# Exchange-correlation entropy of an electron-hole plasma in Ge

**Question.** A uniform plasma in Ge has 10¹² cm⁻³ electrons and as many holes at 20 K. How do its exchange-correlation entropy, internal energy and heat capacity respond if I heat it, compress it, weaken the dielectric background, or freeze the temperature in the functional?

## What I need from the theory

I write $n$ for the pair of densities $(n_e,n_h)$, $\beta=1/k_BT$, and split the intrinsic free energy as

$$A[n;T]=\min_{\Gamma\to n}\mathrm{Tr}\,\Gamma\,(\hat K+\hat W+k_BT\ln\Gamma)=A_s+E_H+A_{xc}.$$

Here $\hat K$ is the kinetic energy, $\hat W$ the interaction, and $A_s=K_s-TS_s$ the noninteracting free energy at the same $n$. The grand potential is the minimum over $n$ of $A$ plus the external and chemical-potential terms. I hold those potentials and $\hat W$ fixed and assume differentiability. Stationarity then removes the response of $n$ from the temperature derivative, so $S=-(\partial A/\partial T)_n$. The same argument for the Kohn-Sham system, at fixed Kohn-Sham potential, gives $S_s=-(\partial A_s/\partial T)_n$. Since $E_H[n]$ contains no $T$,

$$S=S_s+S_{xc},\qquad S_{xc}=-\left(\frac{\partial A_{xc}}{\partial T}\right)_n,$$

$$E_{xc}=A_{xc}+TS_{xc}=\left(\frac{\partial(\beta A_{xc})}{\partial\beta}\right)_n,\qquad C_{xc}=T\left(\frac{\partial S_{xc}}{\partial T}\right)_n=-T\left(\frac{\partial^2A_{xc}}{\partial T^2}\right)_n.$$

$E_{xc}$ includes the kinetic correlation energy.

## Model

I take free classical carriers with weak coupling, no excitons, and a fixed number of pairs in a fixed volume. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$ with $\varepsilon_r=$ 16.2 (compiled value, Ioffe Institute, 300 K), which I assume to be independent of temperature.

Linear Debye screening has $\kappa^2=2ne^2/(\varepsilon k_BT)$, where $n$ now means the density of pairs. The cloud around a carrier of charge $q$ shifts the potential at its centre by

$$\lim_{r\to0}\frac{q(e^{-\kappa r}-1)}{4\pi\varepsilon r}=-\frac{q\kappa}{4\pi\varepsilon}.$$

Half of $q$ times this shift, summed over one electron and one hole, is the interaction energy per pair. Classical kinetic energy at fixed $n$ and $T$ is unaffected by the interaction, and $E_H=0$ by neutrality. Hence, with lower-case letters per pair,

$$e_{xc}=-\frac{e^2\kappa}{4\pi\varepsilon}.$$

## Reasoning before numbers

- **Heating.** $\kappa$ falls, so $e_{xc}$ rises towards zero and $c_{xc}>0$. Within the model $s_{xc}\to0$ at high temperature, so $s_{xc}(T)=-\int_T^\infty c_{xc}\,dT'/T'$ is negative, and heating brings it closer to zero.
- **Compression.** $\kappa$ grows as $\sqrt n$ at every temperature. All three quantities grow in magnitude and keep their signs.
- **Smaller $\varepsilon_r$.** Both the prefactor $1/\varepsilon$ and $\kappa$ grow. The direction is that of compression.
- **Frozen functional.** $S_{xc}$ and $C_{xc}$ vanish. The total entropy comes out too high and the heat capacity too low.

## Calculation

I integrate $e_{xc}=\partial(\beta a_{xc})/\partial\beta$ from $\beta=0$, where $\beta a_{xc}=0$ in this model. As $e_{xc}\propto\beta^{1/2}$,

$$a_{xc}=\frac23e_{xc}=-\frac{k_BT\kappa^3}{12\pi n}.$$

At fixed density $a_{xc}\propto T^{-1/2}$, so differentiation gives

$$s_{xc}=-\frac{k_B\kappa^3}{24\pi n},\qquad e_{xc}=3Ts_{xc},\qquad c_{xc}=-\frac32s_{xc}.$$

The scaling is $s_{xc}\propto n^{1/2}(\varepsilon T)^{-3/2}$. Each row below changes the starting state as stated; the value $\varepsilon_r=$ 15 is assumed.

| State | $s_{xc}/k_B$ | $e_{xc}$ (meV) | $c_{xc}/k_B$ |
|---|---:|---:|---:|
| Start | −0.0196 | −0.101 | 0.0294 |
| Heated to 30 K | −0.0107 | −0.0826 | 0.0160 |
| Density doubled | −0.0277 | −0.143 | 0.0415 |
| $\varepsilon_r=$ 15 | −0.0220 | −0.114 | 0.0330 |
| 30 K and density × 3.38 | −0.0196 | −0.152 | 0.0294 |

Heating multiplies $s_{xc}$ by 0.544 and $e_{xc}$ by 0.816. Doubling the density multiplies both by 1.41, and the weaker background by 1.12.

The last row combines two changes. With $n\propto T^3$ the entropy per pair stays put, yet $e_{xc}=3Ts_{xc}$ becomes more negative in proportion to $T$.

For the frozen functional I keep $A_{xc}$ at its 20 K form. At the start it returns $e_{xc}=a_{xc}$, which is too high by 0.0337 meV per pair. On heating to 30 K it misses an energy uptake of 0.0186 meV per pair. The noninteracting uptake is $3k_B\Delta T$ per pair for classical carriers in parabolic bands, so the missing part is 0.718 % of it.

Freezing the functional at its 20 K form replaces the temperature-dependent $e_{xc}$ by the constant value of $a_{xc}$ at the start. The figure shows this constant with $e_{xc}(T)$ and $a_{xc}(T)$, all per pair, at a fixed density of 10¹² cm⁻³ and $\varepsilon_r=$ 16.2. The frozen line meets $a_{xc}$ at the start but lies above $e_{xc}$ there, and it stays flat while $e_{xc}$ rises on heating.

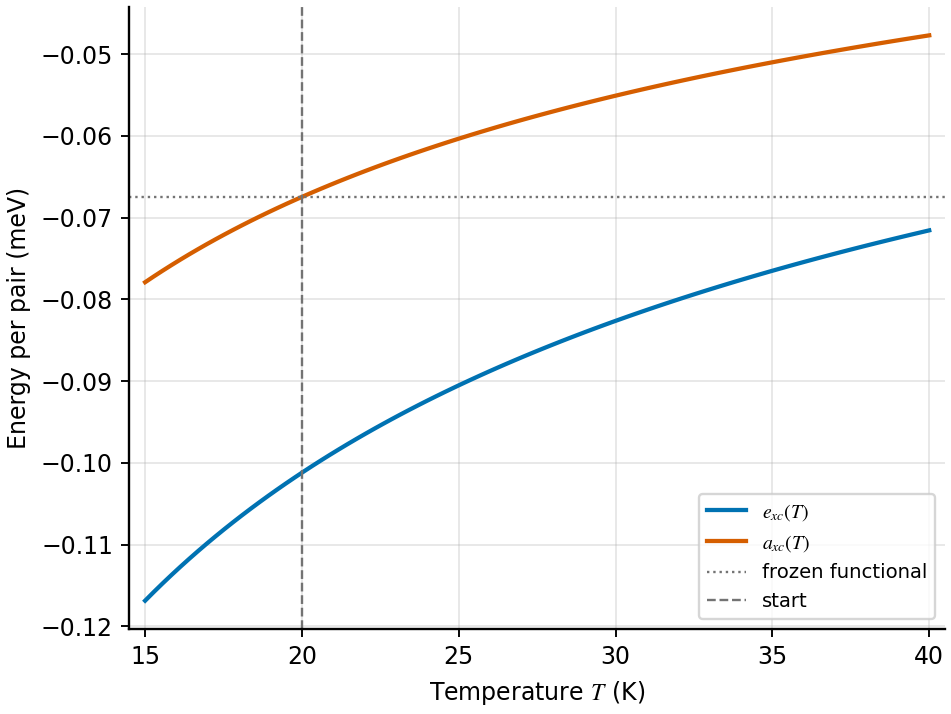

**Check of the premises.** With an assumed mass of 0.2 $m_e$ for both carriers, let $\lambda=h/\sqrt{2\pi mk_BT}$ and $\ell=e^2/(4\pi\varepsilon k_BT)$. In all five states $\kappa\ell$, $\kappa\lambda$ and $n\lambda^3$ are below 1/10; at the start they are 0.0587, 0.0424 and 5.18 × 10⁻⁵.